\section*{Square-root filling of a diffusion-limited resist cavity}

I want the height of a metal post as a function of time when metal ions diffuse down a resist cavity to the growing deposit. The deposit shortens the diffusion path as it rises, so the growth rate changes during filling. I first solve the problem with a steady concentration profile at each instant. Then I solve the moving problem with ion storage and liquid displacement included, to find what the steady profile leaves out.

\subsection*{Premises and conventions}

The coordinate $z$ points upward from the cavity floor. The mouth is at $z=L$, the deposit surface is at $z=h(t)$, and $h(0)=0$. I use these premises.

\begin{enumerate}
\item The cavity has straight, impermeable walls and a constant cross-section. The deposit is dense, with a flat top and molar volume $V$.
\item The liquid outside the mouth is represented by a column of fixed length $d$ with the same cross-section as the cavity. At its outer edge, $z=L+d$, the metal ion concentration is held at $c$.
\item The diffusion coefficient $D$ is constant. An excess of inert supporting electrolyte keeps the electric field in the liquid weak, so migration of the metal ion is left out of the model.
\item The deposit grows at the limiting current: the metal ion concentration at its surface is zero, and every metal ion that arrives is incorporated.
\item Concentration and liquid velocity depend on $z$ and $t$ alone. There is no stirring inside the column and no gas evolution.
\end{enumerate}

I write $C(z,t)$ for the local concentration and $J$ for the molar flux toward the deposit, counted positive downward. The remaining path length is
\begin{equation}
s(t)=L+d-h(t).
\end{equation}

\subsection*{Flux at a given height}

For this first calculation I freeze the deposit height and neglect both storage of ions in the column and motion of the liquid. Conservation of ions then makes the flux independent of $z$, and Fick's law gives
\begin{equation}
\frac{\partial^2 C}{\partial z^2}=0,\qquad C(h,t)=0,\qquad C(L+d,t)=c .
\end{equation}
The solution is a straight line, and its slope gives the flux:
\begin{equation}
C(z,t)=c\,\frac{z-h}{L+d-h},\qquad
J=D\,\frac{\partial C}{\partial z}=\frac{Dc}{L+d-h}.
\end{equation}
The sign is positive because the concentration rises with $z$ while the ions move downward.

\subsection*{From flux to height}

In a time $dt$, an amount $J\,dt$ of metal arrives per unit area. It occupies a volume $VJ\,dt$ per unit area, which is the increase in height. Hence
\begin{equation}
\frac{dh}{dt}=VJ=\frac{VDc}{L+d-h}.
\end{equation}
The denominator is at least $d>0$ while the deposit is inside the cavity, so I can multiply by it and integrate from the start:
\begin{equation}
\int_0^{h}(L+d-h')\,dh'=VDc\int_0^t dt' .
\end{equation}
Both integrals are elementary:
\begin{equation}
(L+d)h-\frac{h^2}{2}=VDc\,t .
\end{equation}
Multiplying by 2 and completing the square gives
\begin{equation}
(L+d-h)^2=(L+d)^2-2VDc\,t .
\end{equation}
The quantity $L+d-h$ is a positive length, so I take the positive square root. The height is therefore
\begin{equation}
\boxed{\,h(t)=L+d-\sqrt{(L+d)^2-2VDc\,t}\,}
\end{equation}
This expression satisfies $h(0)=0$, as required.

\subsection*{Filling time and growth rate}

The cavity is full when $h=L$. Putting this height into the integrated equation gives
\begin{equation}
VDc\,t_f=(L+d)L-\frac{L^2}{2}=L\left(\frac L2+d\right),
\end{equation}
and therefore
\begin{equation}
\boxed{\,t_f=\frac{L(L/2+d)}{VDc}\,}
\end{equation}
At this time the quantity under the square root is $(L+d)^2-L^2-2Ld=d^2$. It decreases linearly from $(L+d)^2$ to $d^2$, so the root stays real throughout $0\le t\le t_f$. The height law applies in this interval, since the cavity geometry ends at the mouth.

The growth rate at the start and at the end is
\begin{equation}
\dot h(0)=\frac{VDc}{L+d},\qquad
\dot h(t_f)=\frac{VDc}{d},\qquad
\frac{\dot h(t_f)}{\dot h(0)}=1+\frac Ld .
\end{equation}
Growth accelerates because the path shortens from $L+d$ to $d$. The time $t_{1/2}$ to reach half the depth follows from the integrated equation with $h=L/2$:
\begin{equation}
\frac{t_{1/2}}{t_f}
=\frac{(L+d)L/2-L^2/8}{L(L/2+d)}
=\frac{3L+4d}{4L+8d}.
\end{equation}
This ratio exceeds one half by $L/(4L+8d)$, so the lower half of the post takes longer than the upper half.

For a metal ion of charge number $n$, the current density that deposits metal is
\begin{equation}
i(t)=nFJ=\frac{nFDc}{\sqrt{(L+d)^2-2VDc\,t}},
\end{equation}
where $F$ is the Faraday constant and $i$ is counted as a positive magnitude. Since $J=\dot h/V$, its time integral is
\begin{equation}
\int_0^{t_f}i\,dt=\frac{nF}{V}\int_0^L dh=\frac{nFL}{V}.
\end{equation}
This is the charge needed for $L/V$ moles of metal per unit area, so the current and the final volume agree.

\subsection*{The moving problem}

I now restore the two effects left out of the linear profile. I add the premise that removing metal ions leaves the volume of the liquid unchanged. The rising deposit then pushes the liquid outward with velocity $\dot h$ everywhere in the column. Ion conservation reads
\begin{equation}
\frac{\partial C}{\partial t}+\dot h\,\frac{\partial C}{\partial z}
=D\,\frac{\partial^2 C}{\partial z^2}.
\end{equation}
The liquid at the deposit moves with the surface, so no ions cross the surface by convection. The growth condition is
\begin{equation}
\dot h=VD\left.\frac{\partial C}{\partial z}\right|_{z=h}.
\end{equation}

I look for a profile that keeps its shape when distance is measured in units of the remaining path:
\begin{equation}
C=c\,g(\xi),\qquad \xi=\frac{z-h}{s},\qquad g(0)=0,\quad g(1)=1 .
\end{equation}
Because $\dot s=-\dot h$, the derivatives of $\xi$ are
\begin{equation}
\frac{\partial\xi}{\partial z}=\frac1s,\qquad
\frac{\partial\xi}{\partial t}=-\frac{\dot h}{s}+\frac{\xi\dot h}{s}.
\end{equation}
On the left side of the conservation equation, the term $-\dot h/s$ cancels against the displacement flow. What remains is
\begin{equation}
\xi\,s\dot h\,g'(\xi)=D\,g''(\xi).
\end{equation}
This is an equation in $\xi$ alone if $s\dot h=kD$ with a constant $k$. Then $g''=k\xi g'$, and one integration gives $g'(\xi)=g'(0)e^{k\xi^2/2}$. The boundary values of $g$ fix the prefactor:
\begin{equation}
g'(0)=\frac1{I(k)},\qquad I(k)=\int_0^1 e^{k\xi^2/2}\,d\xi .
\end{equation}
The growth condition becomes $s\dot h=VDc\,g'(0)$. With $\varepsilon=Vc$, it determines $k$:
\begin{equation}
k\,I(k)=\varepsilon .
\end{equation}
The left side rises continuously from zero without bound as $k$ increases from zero, so there is one positive solution. The shape-preserving solution requires the initial profile $C(z,0)=c\,g\bigl(z/(L+d)\bigr)$, which I take as a premise here.

From $s\dot s=-kD$ I obtain
\begin{equation}
s^2=(L+d)^2-2kD\,t .
\end{equation}
The square-root form survives, with $VDc=\varepsilon D$ replaced by $kD$. The filling time of the moving problem is
\begin{equation}
t_f^*=\frac{L(L/2+d)}{kD}=\frac{\varepsilon}{k}\,t_f=I(k)\,t_f .
\end{equation}
The integrand of $I(k)$ lies between 1 and $e^{k/2}$. Thus $I(k)\ge1$, which implies $k\le\varepsilon$, and therefore
\begin{equation}
1\le\frac{t_f^*}{t_f}\le e^{\varepsilon/2}.
\end{equation}
Both bounds tend to 1 as $\varepsilon\to0$. The boxed laws are therefore the limit of small $Vc$ under these premises. Expanding the exponential gives $I(k)=1+k/6+O(k^2)$, and $k=\varepsilon+O(\varepsilon^2)$, so
\begin{equation}
\frac{t_f^*}{t_f}=1+\frac{Vc}{6}+O\bigl((Vc)^2\bigr).
\end{equation}
Storage and displacement together lengthen the filling time by the fraction $Vc/6$ to first order.

\subsection*{Nickel post from a model sulfamate bath}

I take a resist cavity of depth $L=$ 200 $\mu$m and a sulfamate bath containing 200 mol/m$^3$ of divalent nickel, with an excess of inert sulfamate salt. The model parameters are an assumed external length $d=$ 50 $\mu$m, an assumed diffusion coefficient $D=$ 600 $\mu$m$^2$/s and an assumed deposit molar volume $V=$ 6.6 cm$^3$/mol. The results below belong to this model.

The filling time is
\begin{equation}
t_f=\frac{L(L/2+d)}{VDc},
\end{equation}
which evaluates to 3.79 × 10⁴ s. Half the depth is reached after 2.53 × 10⁴ s. The growth rate rises from 3.17 nm/s at the floor to 15.8 nm/s at the mouth. With $n=2$, the nickel deposition current density rises from 92.6 A/m$^2$ to 463 A/m$^2$.

How much does the shortening path speed up the rise of the nickel post? The plot shows the boxed $h(t)$ up to the filling time, for $L=$ 200 $\mu$m, $d=$ 50 $\mu$m, $c=$ 200 mol/m$^3$, $D=$ 600 $\mu$m$^2$/s and $V=$ 6.6 cm$^3$/mol, beside a straight line that keeps the initial growth rate. The post pulls steadily ahead of the line, which has reached only 120 $\mu$m when the cavity is full.

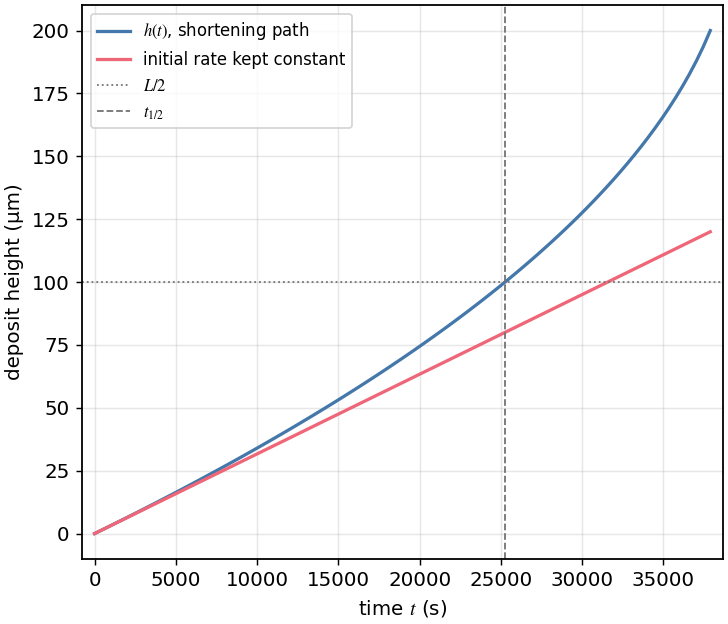

For the same inputs, $Vc$ is 0.132 \%. Solving $kI(k)=Vc$ and using $t_f^*=I(k)t_f$ gives a filling time longer by 8.33 s. For this model post, the boxed filling time therefore differs from that of the moving problem by less than one part in a thousand.